Front concentration and flux in a long HF release channel

1. Model and result

A straight channel of length L is filled with liquid HF. Its mouth, at x = 0, opens into a bath that holds the HF concentration there at C₀. Its far end, at x = L, is a flat face of thermal oxide. The side walls consume no HF, the liquid is at rest, and the concentration c depends on x and on time t. C without an argument means the front concentration, c at x = L.

Conventions:
• Fluxes are amounts of HF per area and time, counted positive from the mouth towards the oxide.
• D is the diffusion coefficient of HF, taken as constant. By Fick's law the flux is −D ∂c/∂x.
• The oxide face consumes HF at the rate r(C) = k₁C + k₂C² per area and time. Here k₁ is a velocity, and k₂ is a velocity divided by a concentration. Both are positive unless a line says otherwise.
• Two abbreviations are used: a = k₁ + D/L and s = D C₀/L.

The result for the steady state is

  C = {−(k₁ + D/L) + √[(k₁ + D/L)² + 4 k₂ D C₀/L]} / (2 k₂)   (1)

and the steady flux is J = D(C₀ − C)/L. As L grows without bound, the ratio of J to D C₀/L tends to 1, whatever the values of k₁ and k₂. The flux itself tends to zero, and D C₀/L is its leading form.

2. Route A: steady profile and flux balance

Step A1. The profile. In the steady state the amount of HF between any two cross-sections is constant, so the flux is the same at every x. With constant D the slope of c is then constant. The straight line through c(0) = C₀ and c(L) = C is

  c(x) = C₀ − (C₀ − C) x/L.

Fick's law gives its flux:

  J = D(C₀ − C)/L.   (2)

Step A2. The balance at the oxide. The face stores no HF, so the flux that arrives equals the consumption:

  D(C₀ − C)/L = k₁C + k₂C².   (3)

Collecting powers of C gives

  k₂C² + aC − s = 0.   (4)

Step A3. The root. The two roots of (4) are [−a ± √(a² + 4k₂s)]/(2k₂). Their product is −s/k₂, which is negative, so one root is positive and the other is negative. A concentration cannot be negative, so the plus sign holds. Writing out a and s gives (1).

This root lies below C₀. The left side of (4) equals −s at C = 0 and k₁C₀ + k₂C₀² at C = C₀. It changes from negative to positive between these two points, so the positive root lies between them, and J is positive.

Step A4. The long channel. Both terms on the right of (3) are positive, and the left side is smaller than D C₀/L. Hence

  k₁C < D C₀/L.

The right side goes to zero as L grows, and so does C. Dividing (2) by D C₀/L gives

  J/(D C₀/L) = 1 − C/C₀,   (5)

which tends to 1. If k₁ = 0 and k₂ > 0, the same argument with k₂C² < D C₀/L again sends C to zero. This completes Route A.

3. Route B: a minimum principle from the transient

This route starts from the time-dependent problem and finds its state of rest as the minimum of a function of one variable. Subscripts x and t on c, h and w denote partial derivatives.

The transient obeys

  c_t = D c_xx for 0 < x < L,
  c = C₀ at x = 0,
  D c_x = −r(c) at x = L.   (6)

Step B1. A quantity that cannot grow. For each nonnegative profile with c(0) = C₀ define

  Φ = ∫₀ᴸ (D/2) c_x² dx + k₁C²/2 + k₂C³/3, with C = c(L).

The derivative of the last two terms with respect to C is r(C). Along a solution of (6),

  dΦ/dt = ∫₀ᴸ D c_x c_xt dx + r(C) c_t(L).

Integration by parts turns the integral into

  D c_x(L) c_t(L) − D c_x(0) c_t(0) − ∫₀ᴸ D c_xx c_t dx.

The concentration at the mouth is fixed, so c_t(0) = 0. At the oxide, D c_x(L) = −r(C), and this boundary term cancels r(C) c_t(L). In the remaining integral D c_xx = c_t. Therefore

  dΦ/dt = −∫₀ᴸ c_t² dx ≤ 0.   (7)

Step B2. The minimiser is a state of rest. Start the transient at a profile that minimises Φ. Φ cannot fall below its minimum, so the integral in (7) must vanish at all later times. Then c_t = 0 everywhere, and the profile stays as it is.

Step B3. Minimise over the shape. Hold the end value C fixed and write c as the straight line from C₀ to C plus a deviation h, which is zero at both ends. The slope of the line is constant, so the cross term in c_x² integrates to a constant times h(L) − h(0) = 0. What remains is

  ∫₀ᴸ c_x² dx = (C₀ − C)²/L + ∫₀ᴸ h_x² dx.

The last integral is smallest, namely zero, when h = 0. For a given C the least value of Φ is thus

  F(C) = D(C₀ − C)²/(2L) + k₁C²/2 + k₂C³/3.   (8)

Step B4. Minimise over the end value. The first two derivatives are

  F′(C) = −D(C₀ − C)/L + k₁C + k₂C²,
  F″(C) = D/L + k₁ + 2k₂C.

F″ is positive for C ≥ 0, so F is strictly convex there. F′(0) = −s is negative, and F′(C₀) is positive. F therefore has one minimum on C ≥ 0, at the point between 0 and C₀ where F′ = 0.

To find it, divide F′(C) = 0 by C² and put y = 1/C:

  s y² − a y − k₂ = 0.

The positive solution is y = [a + √(a² + 4k₂s)]/(2s), and so

  C = 2s / [a + √(a² + 4k₂s)].   (9)

Multiply numerator and denominator by √(a² + 4k₂s) − a. The denominator becomes 4k₂s, and (9) becomes

  C = [√(a² + 4k₂s) − a]/(2k₂),

which is (1). Form (9) also covers k₂ = 0, where it gives C = s/a = D C₀/(D + k₁L).

Step B5. Every transient ends there. Let w be the difference of two nonnegative solutions c₁ and c₂ of (6), and let M = ∫₀ᴸ w² dx. Integration by parts gives

  dM/dt = −2D ∫₀ᴸ w_x² dx − 2 w(L) [r(c₁(L)) − r(c₂(L))].

Since r increases with concentration, w(L) and the bracket have the same sign, and the last term is not positive. Next, w(0) = 0, so w(x) is the integral of w_x from 0 to x. The Cauchy–Schwarz inequality gives w(x)² ≤ x ∫₀ᴸ w_x² dx, and integration over x gives M ≤ (L²/2) ∫₀ᴸ w_x² dx. Together,

  dM/dt ≤ −(4D/L²) M.   (10)

Take c₂ to be the state of rest from Step B2. Then M goes to zero for every c₁. All transients approach this one state, and no second steady state exists. The root-mean-square distance from it falls at least by the factor e in a time L²/(2D).

Step B6. The long channel. The minimum of F is no larger than F(0) = D C₀²/(2L). Each term of F is nonnegative, so at the minimum

  k₁C²/2 ≤ D C₀²/(2L) and k₂C³/3 ≤ D C₀²/(2L).

Either inequality, with its rate constant positive, sends C to zero as L grows. The minimising profile is a straight line with flux D(C₀ − C)/L, whose ratio to D C₀/L is 1 − C/C₀ and tends to 1. This completes Route B.

4. What each route assumes

Both routes assume:
• one-dimensional diffusion with constant D in liquid at rest;
• side walls that consume nothing;
• a fixed concentration C₀ at the mouth;
• a front that stands still while the profile settles;
• a consumption rate set by the HF concentration at the face at that moment.

Route A further assumes that the channel is in a steady state. It uses no property of the transient and does not show that a transient reaches this state. The increase of r with C is not needed to obtain (3). The form k₁C + k₂C² enters when (3) is solved.

Route B does not assume a steady state. It assumes instead that (6) has a nonnegative solution for each starting profile considered, smooth enough for the integrations by parts. It also uses the fact that r increases with C, in the convexity of F and in Step B5. In return it shows that the steady state is reached, and it bounds the time needed.

5. How the front concentration depends on length

Write (3) as r(C)/(C₀ − C) = D/L. The left side increases with C between 0 and C₀. A longer channel therefore has a lower front concentration, and its flux J = r(C) is lower too.

The two ends of the range are as follows.
• L → 0: the right side grows without bound, so C → C₀ and J → k₁C₀ + k₂C₀². The kinetics set the flux.
• L → ∞: C → 0 and J/(D C₀/L) → 1. Diffusion sets the flux.

The length at which C = C₀/2 marks the change between them. Putting C = C₀/2 into (3) gives

  L½ = D/(k₁ + k₂C₀/2).   (11)

At this length the flux is half of D C₀/L.

The limit of the flux ratio does not contain the rate constants, but the approach to it does. For k₁ > 0, write (3) as (k₁ + k₂C) C L = D(C₀ − C) and let C → 0. Then C L → D C₀/k₁, so the shortfall C/C₀ in (5) behaves as D/(k₁L). For k₁ = 0 the balance gives C²L → D C₀/k₂, and the shortfall behaves as √[D/(k₂C₀L)]. It then falls with the square root of the length.

The limit also holds for other rate laws. Let r be continuous and strictly increasing, with r(0) = 0. The balance gives r(C) ≤ D C₀/L, which forces r(C), and with it C, to zero.

6. From flux to etched length

Let B be the amount of HF consumed per volume of oxide removed. The reaction

  SiO₂ + 6 HF → H₂SiF₆ + 2 H₂O

uses 6 HF per SiO₂, so B is 6 times the molar density of the oxide. The front advances at dL/dt = J/B. Applying the steady balance at each length, and starting from L = 0 at t = 0, gives

  t = B ∫₀ᴸ dℓ/J(ℓ).   (12)

Since J(ℓ) < D C₀/ℓ, the time exceeds B L²/(2D C₀). The ratio of the two integrands tends to 1 and both integrals diverge, so the ratio of the two times tends to 1 as well. In this limit the etched length grows as √(2D C₀t/B).

The premise of a standing front can be compared with (10). During the settling time L²/(2D), a front moving at the speed J/B < D C₀/(B L) advances by less than L C₀/(2B). The fraction C₀/(2B) contains neither D nor the rate constants.

7. Worked example: 49 percent HF in a thermal oxide channel

The bath is 49 percent HF by mass. The other inputs are assumed parameters of a model channel:
• liquid density 1.2 g/cm³
• oxide density 2.2 g/cm³
• D = 10⁻⁹ m²/s
• k₁ = 10⁻⁷ m/s
• k₂ = 5 × 10⁻¹² m⁴/(mol s)

With molar masses of 20.006 g/mol for HF and 60.083 g/mol for SiO₂, the bath concentration is C₀ = 2.94 × 10⁴ mol/m³, and B = 2.20 × 10⁵ mol/m³.

At zero length the model consumes 0.00726 mol/(m² s) of HF, which moves the front at 33.0 nm/s. Equation (11) gives L½ = 5.76 mm.

Equations (1) and (5) give, for four lengths:

L (mm) | C/C₀ | J/(D C₀/L) | J in mol/(m² s)
0.1 | 0.976 | 0.0238 | 0.00699
1 | 0.819 | 0.181 | 0.00531
10 | 0.389 | 0.611 | 0.00180
100 | 0.0819 | 0.918 | 2.70 × 10⁻⁴

Down the table the front concentration falls and the third column rises towards 1. In the last row the flux is more than nine tenths of D C₀/L.

Channel length L is varied in the plot of the steady flux J, with D, k₁, k₂ and C₀ held at the values above. In short channels J approaches the kinetic limit k₁C₀ + k₂C₀², and in long ones it approaches the diffusion limit D C₀/L. The change between them is gradual, and at L½ = 5.76 mm the flux is half of D C₀/L.

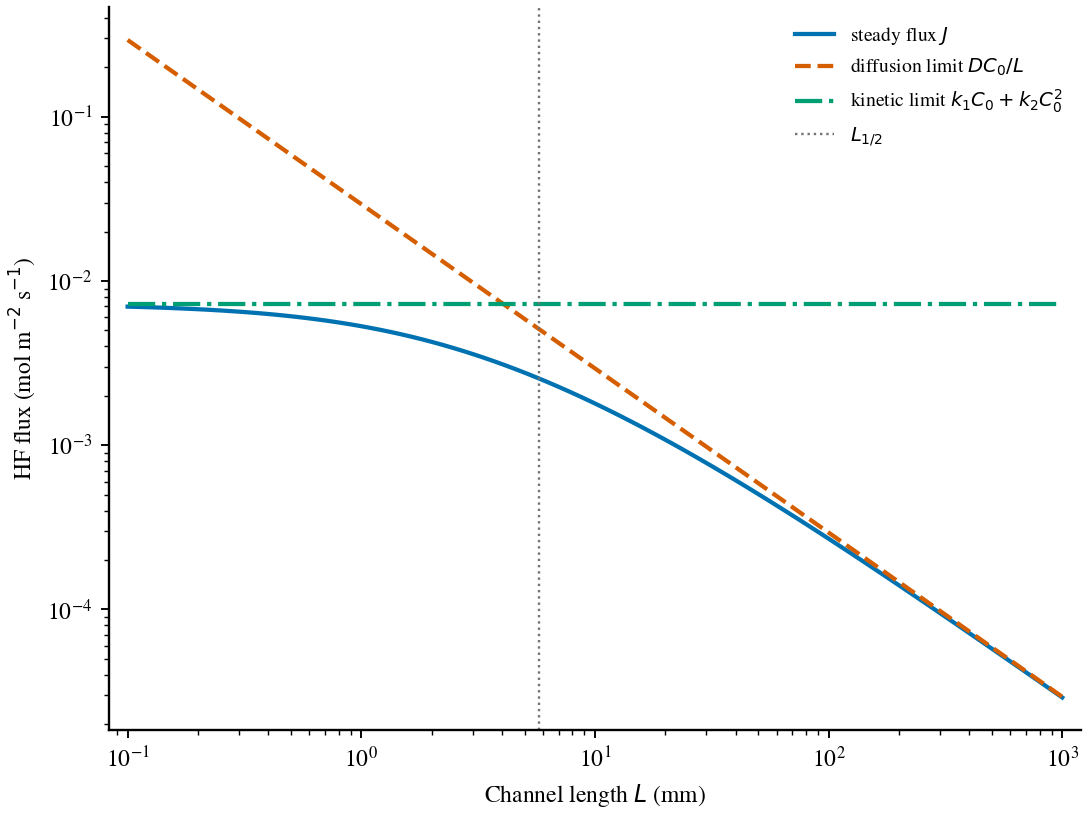

For an etched length of 1 mm, (12) gives t = 3.59 × 10⁴ s. This is 1.187 times the time the front would need if its concentration stayed at C₀. The fraction C₀/(2B) from section 6 is 0.0669, so in this model the front advances by less than a tenth of the channel length during the settling time.

These numbers belong to the model channel with its assumed parameters.